\section*{Translational masses of the heavy and light exciton in ZnSe}

I want the coefficient of $K^2$ in the energy of the 1s exciton when the hole comes from a fourfold degenerate valence band. My first attempt, kept below and marked as wrong, used a 1s function that does not depend on $K$.

\subsection*{Model and conventions}

The premises are a parabolic electron band, a spherical four-band hole Hamiltonian with angular momentum $J=3/2$, no split-off band, no electron-hole exchange, and a statically screened Coulomb attraction. Hole energies count upwards, $m_0$ is the free-electron mass, $\hbar\mathbf K$ is the total momentum, and $\mathbf J$ is dimensionless:
\begin{equation}
H=\frac{p_e^2}{2m_e}+\frac{\gamma_1p_h^2}{2m_0}
-\frac{\gamma}{m_0}\Big[(\mathbf p_h\cdot\mathbf J)^2-\tfrac54p_h^2\Big]
-\frac{e^2}{4\pi\varepsilon_0\varepsilon_s r}.
\label{eq:H}
\end{equation}
For a free hole the bracket equals $+p_h^2$ when the component of $\mathbf J$ along $\mathbf p_h$ is $\pm3/2$, and $-p_h^2$ when it is $\pm1/2$. The inverse hole masses are therefore $(\gamma_1\mp2\gamma)/m_0$. Here and below the upper sign means heavy and the lower sign light. For the exciton I take the component of $\mathbf J$ along $\mathbf K$.

I abbreviate
\begin{equation}
m_a=\frac{m_0}{\gamma_1},\qquad M=m_e+m_a,\qquad
\frac1\mu=\frac1{m_e}+\frac1{m_a},\qquad \beta=\frac{m_a}{M}.
\end{equation}
With $\mathbf r=\mathbf r_e-\mathbf r_h$ and relative momentum $\mathbf p$, any real number $b$ gives a permitted division of the total momentum:
\begin{equation}
\mathbf p_e=(1-b)\hbar\mathbf K+\mathbf p,\qquad
\mathbf p_h=b\hbar\mathbf K-\mathbf p.
\label{eq:split}
\end{equation}
The conjugate centre coordinate is $(1-b)\mathbf r_e+b\,\mathbf r_h$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong; its result must not be used.}

I divide the momentum equally, $b=1/2$. I then take the 1s function $\varphi_0(r)$ found at $K=0$ and keep it at every $K$:
\begin{equation}
\varphi_{\mathbf K}(\mathbf r)=\varphi_0(r)\qquad\text{(wrong for } b=1/2\text{)}.
\label{eq:slip}
\end{equation}
Every term linear in $\mathbf p$ averages to zero in this function, because $\varphi_0$ is even. I drop these terms and collect the terms in $K^2$:
\begin{equation}
\frac1{M^{\rm wrong}_{h,l}}=\frac14\left(\frac1{m_e}+\frac{\gamma_1}{m_0}\mp\frac{2\gamma}{m_0}\right).
\label{eq:wrong}
\end{equation}

For numbers I use the ZnSe electron mass $m_e=0.13\,m_0$ (compiled value, Karazhanov 2005). The hole parameters are assumed: $\gamma_1=4$ and $\gamma=1$. The masses that follow thus belong to a model with the ZnSe electron mass. Equation \eqref{eq:wrong} gives $0.413\,m_0$ for the heavy exciton and $0.292\,m_0$ for the light one.

\subsection*{The symptom}

I switch off the degenerate part by setting $\gamma=0$. The pair then consists of two particles with scalar masses $m_e$ and $m_a$, whose translational mass is $m_e+m_a=0.380\,m_0$. Equation \eqref{eq:wrong} returns $4\mu=0.342\,m_0$ instead.

The same procedure with a general $b$ makes the fault plainer. At $\gamma=0$ it gives
\begin{equation}
\frac{(1-b)^2}{m_e}+\frac{b^2}{m_a}=\frac1M+\frac{(b-\beta)^2}{\mu}.
\label{eq:bdep}
\end{equation}
The answer depends on $b$, which is a choice of coordinates and cannot alter an energy. For $b=1$ the electron mass even drops out of the left side. The spurious term vanishes at $b=\beta$ and is positive for every other $b$.

\subsection*{The faulty line}

The fault is equation \eqref{eq:slip}. A vanishing average of the $\mathbf K\cdot\mathbf p$ term does not mean that the term leaves the wave function alone. At $\gamma=0$ the part of $H$ that contains $\mathbf p$ is
\begin{equation}
\frac{p^2}{2\mu}+\frac{\beta-b}{\mu}\,\hbar\mathbf K\cdot\mathbf p
=\frac{[\mathbf p+(\beta-b)\hbar\mathbf K]^2}{2\mu}-\frac{(\beta-b)^2\hbar^2K^2}{2\mu},
\label{eq:square}
\end{equation}
plus the Coulomb term. Its lowest eigenfunction is
\begin{equation}
\varphi_{\mathbf K}(\mathbf r)=e^{-i(\beta-b)\mathbf K\cdot\mathbf r}\,\varphi_0(r).
\label{eq:phase}
\end{equation}
The 1s function carries a phase that depends on $K$, and the last term of \eqref{eq:square} cancels the spurious term in \eqref{eq:bdep}. The phase also matters for the hole. In the state \eqref{eq:phase} the mean of $\mathbf p$ is $-(\beta-b)\hbar\mathbf K$, so the mean hole momentum is $\beta\hbar\mathbf K$ whatever $b$ is. My attempt had given the hole $\hbar\mathbf K/2$, which also spoils the term in $\gamma$.

\subsection*{Mended derivation}

I choose $b=\beta$, so that the phase is absorbed in the coordinates:
\begin{equation}
\mathbf p_e=\frac{m_e}{M}\hbar\mathbf K+\mathbf p,\qquad
\mathbf p_h=\beta\hbar\mathbf K-\mathbf p.
\end{equation}
The scalar part of $H$ becomes
\begin{equation}
H_0=\frac{\hbar^2K^2}{2M}+\frac{p^2}{2\mu}-\frac{e^2}{4\pi\varepsilon_0\varepsilon_s r}.
\end{equation}
With $\mathbf K$ along $z$ and $\{A,B\}=AB+BA$, I define
\begin{equation}
V_x=\{J_z,J_x\},\qquad V_y=\{J_z,J_y\},\qquad V_z=2J_z^2-\tfrac52.
\end{equation}
The part proportional to $\gamma$ then splits into three pieces:
\begin{align}
H_{KK}&=-\frac{\gamma\beta^2\hbar^2K^2}{m_0}\left(J_z^2-\tfrac54\right),\\
H_{Kp}&=\frac{\gamma\beta\hbar K}{m_0}\left(p_xV_x+p_yV_y+p_zV_z\right),\label{eq:Kp}\\
H_{pp}&=-\frac{\gamma}{m_0}\Big[(\mathbf p\cdot\mathbf J)^2-\tfrac54p^2\Big].
\end{align}

No scalar choice of $b$ removes all of the $\mathbf K\cdot\mathbf p$ coupling when $\gamma\neq0$. For general $b$ the coefficient of $p_x$ is $(\gamma b\hbar K/m_0)V_x$, and $V_x$ is not zero, so $b$ would have to vanish. At $b=0$, however, the scalar coupling $\hbar Kp_z/m_e$ remains. What $b=\beta$ removes is the isotropic part.

\paragraph{First order in $\gamma$.}
I work in the space of $\varphi_0$ times the four hole states; the electron spin is a spectator. $H_{Kp}$ averages to zero by parity. In the 1s state $\langle p_ip_j\rangle=\delta_{ij}\langle p^2\rangle/3$, and $J^2=15/4$, so $H_{pp}$ averages to zero too. $H_{KK}$ is left, with $J_z^2-5/4=\pm1$:
\begin{equation}
\boxed{\;\frac1{M_{h,l}}=\frac1M\mp\frac{2\gamma\beta^2}{m_0}+O(\gamma^2)\;}
\label{eq:result}
\end{equation}

As a check, I expand the inverse of the simple sum of electron and hole masses:
\begin{equation}
\left(m_e+\frac{m_0}{\gamma_1\mp2\gamma}\right)^{-1}
=\frac1M\mp\frac{2\gamma\beta^2}{m_0}+O(\gamma^2).
\end{equation}
To first order the two expressions agree.

\paragraph{Second order in $\gamma$.}
Even at $b=\beta$ the 1s function is not independent of $K$, since $H_{Kp}$ mixes p-like states into it. The energy feels this at order $\gamma^2$. $H_{KK}$ does not change the orbital state, and the product of $H_{Kp}$ with $H_{pp}$ vanishes by parity. $H_{pp}$ taken twice gives a shift without $K$. The term in $K^2$ thus comes from $H_{Kp}$ taken twice.

The sum over excited states closes because
\begin{equation}
p_j\varphi_0=\frac{i\mu}{\hbar}(H_0-E_0)\,r_j\varphi_0,
\end{equation}
where $E_0$ is the eigenvalue of $H_0$ for $\varphi_0$. With $\langle p_jr_l\rangle=-i\hbar\delta_{jl}/2$ this yields
\begin{equation}
\sum_{n\ne0}\frac{\langle0|p_j|n\rangle\langle n|p_l|0\rangle}{E_0-E_n}=-\frac{\mu}{2}\,\delta_{jl}.
\end{equation}
The matrices satisfy $V_x^2+V_y^2+V_z^2=10$, so the heavy and light branches shift alike:
\begin{equation}
\frac1{M_{h,l}}=\frac1M\mp\frac{2\gamma\beta^2}{m_0}-\frac{10\,\mu\gamma^2\beta^2}{m_0^2}+O(\gamma^3).
\label{eq:second}
\end{equation}
The dielectric constant has dropped out of all three terms.

\subsection*{Size of the error}

For the parameters above, $m_a=0.250\,m_0$, $\beta=0.658$ and $\mu=0.0855\,m_0$. The translational masses in units of $m_0$ are:

\begin{center}
\begin{tabular}{lccc}
 & wrong, \eqref{eq:wrong} & first order, \eqref{eq:result} & through second order, \eqref{eq:second}\\
heavy & 0.413 & 0.566 & 0.716\\
light & 0.292 & 0.286 & 0.320
\end{tabular}
\end{center}

Against the first-order result, my attempt makes the heavy exciton too light by 27.1\,\% and the light exciton too heavy by 2.17\,\%. The difference of the inverse masses shows why the two errors are so unequal:
\begin{equation}
\frac1{M^{\rm wrong}_{h,l}}-\frac1{M_{h,l}}
=\frac{(\beta-\frac12)^2}{\mu}\pm\frac{2\gamma}{m_0}\left(\beta^2-\tfrac14\right),
\label{eq:error}
\end{equation}
where $M_{h,l}$ is taken to first order. Here $\beta>1/2$, so the two terms add for the heavy exciton and partly cancel for the light one. The near agreement of the light masses is therefore no support for the wrong wave function.

The inverse masses of the wrong attempt are compared here with the first-order ones as $\gamma$ varies, with $m_e=0.13\,m_0$ and $\gamma_1=4$ held fixed. For the heavy exciton the wrong line lies above the first-order line throughout, and the gap widens with $\gamma$. The two light lines cross at $\gamma=0.80$, near the value $\gamma=1$ used in the table, so their agreement there is an accident of the parameters.

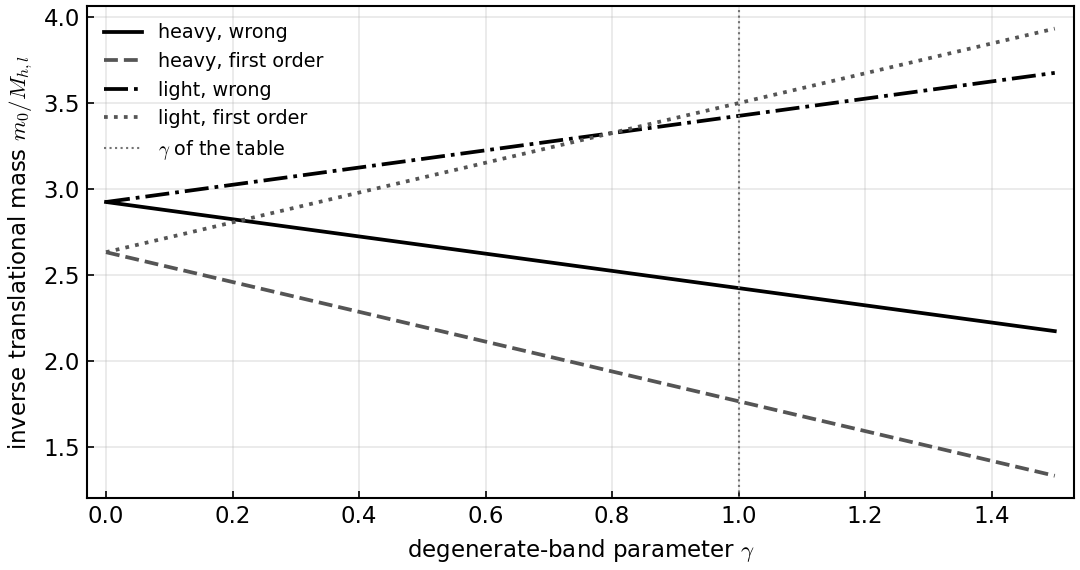

At a chosen $K=0.1\,\mathrm{nm^{-1}}$ the heavy kinetic energy $\hbar^2K^2/2M_h$ is 0.673\,meV to first order. The wrong formula gives 0.923\,meV, which is 0.250\,meV too much.

The second-order term is not small in this model. Its ratio to the size of the first-order term is $5\mu\gamma/m_0=0.428$. Measured against the masses through second order, the heavy error grows to 42.4\,\%. The light error changes sign: the wrong mass is then 8.65\,\% too small.

What I keep from this is a rule for the coordinates. Before I hold the 1s function fixed, I set $b=\beta$; the $K$ dependence that remains in the function then changes the energy from order $\gamma^2$ on.